Energy loss of the zero-wavevector vertical mode: limits and scaling

RESULT

An ordered layer with areal density na, adsorbate mass m and clamped-substrate frequency ω₀ loses vibrational energy by radiating a plane bulk wave, at the rate

g = na m ω₀²/(ρc).

Here ρ is the substrate density and c the speed of the wave along the normal with the mode's polarization. At fixed ω₀ and m, g is linear in na within the bounds derived below.

PREMISES AND DERIVATION

All adsorbates move in phase by s(t), each tied to the surface by a spring k = mω₀². The substrate is a linear elastic half-space z > 0, initially at rest, with surface displacement u(t). Fields that vary along the surface and decay with depth enter through their static compliance, which is included in k. There is no other loss.

The outgoing wave u(t − z/c) needs a force per area −ρc² ∂u/∂z = ρc u̇ at the surface. Hence

m s̈ = −k(s − u)
na k(s − u) = ρc u̇.

Together they give na m s̈ = −ρc u̇. With displacements measured from the final rest position, u = −(na m/ρc) ṡ, and the first equation becomes

s̈ + g ṡ + ω₀² s = 0.

For an oscillating layer the amplitude falls as exp(−gt/2). The layer's energy, kinetic plus spring, falls by the factor exp(−gT) over each damped period T.

DIMENSIONAL ANALYSIS

The plane problem contains na m, ω₀, ρ and c. Their one independent dimensionless group is

μ = na m ω₀/(ρc),

so g/ω₀ = f(μ). The derivation gives f(μ) = μ.

The scaling with mass depends on what is held fixed. At fixed ω₀, g ∝ m. At fixed k, g = na k/(ρc) does not contain m, while μ ∝ √m.

SMALL AND LARGE μ

The solutions exp(λt) have λ = −g/2 ± √(g²/4 − ω₀²).

- μ ≪ 1: the frequency is ω₀√(1 − μ²/4) ≈ ω₀(1 − μ²/8). The energy rate stays g. Putting the damped frequency in place of ω₀ in the formula lowers the result by the factor 1 − μ²/4.
- μ = 2: oscillation ends.
- μ ≫ 1: the slow rate is (ρc/(na m))(1 + 1/μ² + …) and the fast rate is g(1 − 1/μ² + …). To leading order the slow rate is free of k: the layer moves with the surface as an added mass.

ATOMIC PLANES: A SECOND PARAMETER

Replace the half-space by planes of spacing d, with mass per area ρd and nearest-plane springs ρc²/d per area. A wave with phase step θ per plane has ω = (2c/d) sin(θ/2). With time factor exp(−iωt), the equation of the surface plane changes the impedance from ρc to ρc exp(−iθ/2). With x = ω/ω₀ and ε = ω₀d/(2c), the mode obeys

x² + iμx[√(1 − ε²x²) + iεx] − 1 = 0.

Isolating the root and squaring gives

A x⁴ − B x² + 1 = 0, with A = 1 − 2με and B = 2 − 2με − μ².

Since (B/2)² − A = (μ/2)²[(μ + 2ε)² − 4], the damped oscillation that joins the continuum mode exists for μ + 2ε < 2. Its energy rate Γ = 2|Im ω| is

Γ = ω₀ √(2/√A − B/A) ≈ g(1 + με − ε²/2),

where the last form holds for small μ and ε. The two corrections cancel at μ = ε/2.

Above the band of the planes, θ = π + iη with η > 0, and the motion decays with depth. The mode equation becomes x² − μx exp(−η/2) − 1 = 0 with εx = cosh(η/2). Its left side rises with η, so a solution exists if it is negative at η = 0, which means με + ε² > 1. That mode is undamped.

LOW COVERAGE

A layer with reciprocal vectors G can also emit beams with parallel wavevector G. At a real frequency ω₀ such a beam carries energy into the bulk only if ω₀ ≥ c_s|G|, with c_s the slowest bulk phase speed. For a hexagonal layer the shortest G obeys G² = 8π²na/√3, so all these beams are closed for

na > n* = √3 ω₀²/(8π²c_s²).

For a cubic crystal with unit propagation vector n and unit polarization p,

ρc² = C′ + (C44 − C′) Σ(nᵢpⱼ + nⱼpᵢ)² + ½(C11 + C12)(n·p)², with C′ = (C11 − C12)/2

and the sum over pairs i < j. If C44 > C′ and C11 + C12 > 0, the added terms are not negative. They vanish for n along [1 1 0] and p along [1 −1 0], so ρc_s² = C′.

For one isolated, weakly damped adsorbate, a point force of amplitude F radiates a power proportional to F²ω₀²/(ρc³), by dimensions. With F = mω₀²s and energy mω₀²s²/2 (s is now the amplitude), the rate scales as mω₀⁴/(ρc³), free of na. It meets the linear law at na ~ ω₀²/c², up to a factor set by ratios of elastic constants.

REGIMES BY PARAMETER

The other parameters in each row are held fixed.

Parameter | Small | Large
na (fixed ω₀) | below n*, more beams can open | μ grows as na
m (fixed k) | ε grows, με fixed: undamped mode | μ grows, ε falls: overdamped if με < 1
k (fixed m) | μ, ε → 0: g ∝ k | με + ε² > 1: undamped mode
ρ (fixed c, ω₀) | μ grows as 1/ρ | μ → 0: g ∝ 1/ρ
c (fixed ρ, ω₀) | με + ε² > 1: undamped mode | μ, ε → 0: g ∝ 1/c

NUMBERS: Pb MONOLAYER ON Cu(1 1 1)

Compiled room-temperature values for Cu (D. N. Blaschke) are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. Along [1 1 1] the longitudinal wave is a pure mode with ρc² = (C11 + 2C12 + 4C44)/3 = 238 GPa.

The model assumes a substrate density of 9000 kg/m³, a plane spacing of 0.2 nm, a hexagonal layer with 9 Pb atoms per nm² and a clamped frequency ω₀/2π = 1 THz. The Pb mass is 207.2 amu. The results below are those of this model.

- Speed c = 5140 m/s
- μ = 0.421 and ε = 0.122
- g = 2.64 ps⁻¹, energy lifetime 1/g = 0.378 ps
- Γ = 2.77 ps⁻¹, which is 4.7 % above g

The coverage below is relative to the full layer, at fixed ω₀ and hexagonal order.

Coverage | μ | g (ps⁻¹) | Γ (ps⁻¹)
1/4 | 0.105 | 0.661 | 0.664
1/2 | 0.210 | 1.32 | 1.35
1 | 0.421 | 2.64 | 2.77

The column g is linear in coverage. The ratio Γ/g rises with coverage through the term με.

Two crossovers bound the coverage range at this ω₀. The other beams are closed above n* = 0.331 nm⁻², which lies below the quarter layer. Oscillation ends at μ = 2 − 2ε, or na = 37.6 nm⁻², which lies above the full layer.

The energy loss rate is plotted against na between these two crossovers, for the continuum (g) and for the atomic planes (Γ), with the Pb mass, the Cu elastic constants, ω₀/2π = 1 THz, ρ = 9000 kg/m³ and d = 0.2 nm held fixed. The two curves nearly coincide at low density. Γ then bends upward from the linear law, slightly at the full layer and clearly towards the end of oscillation.

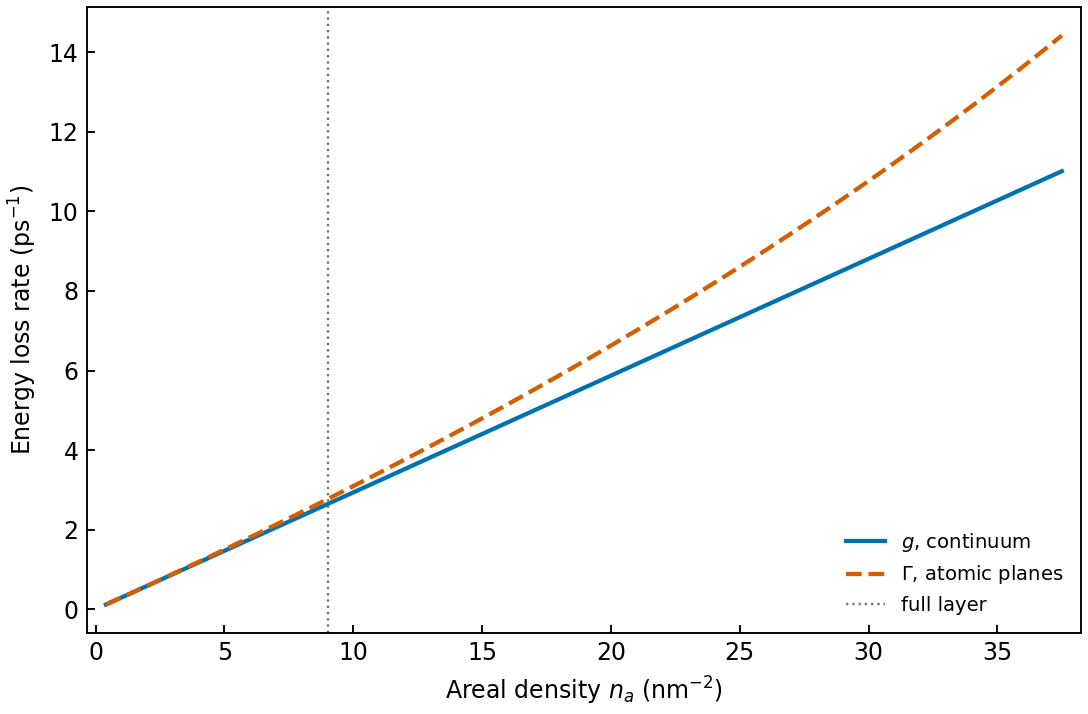

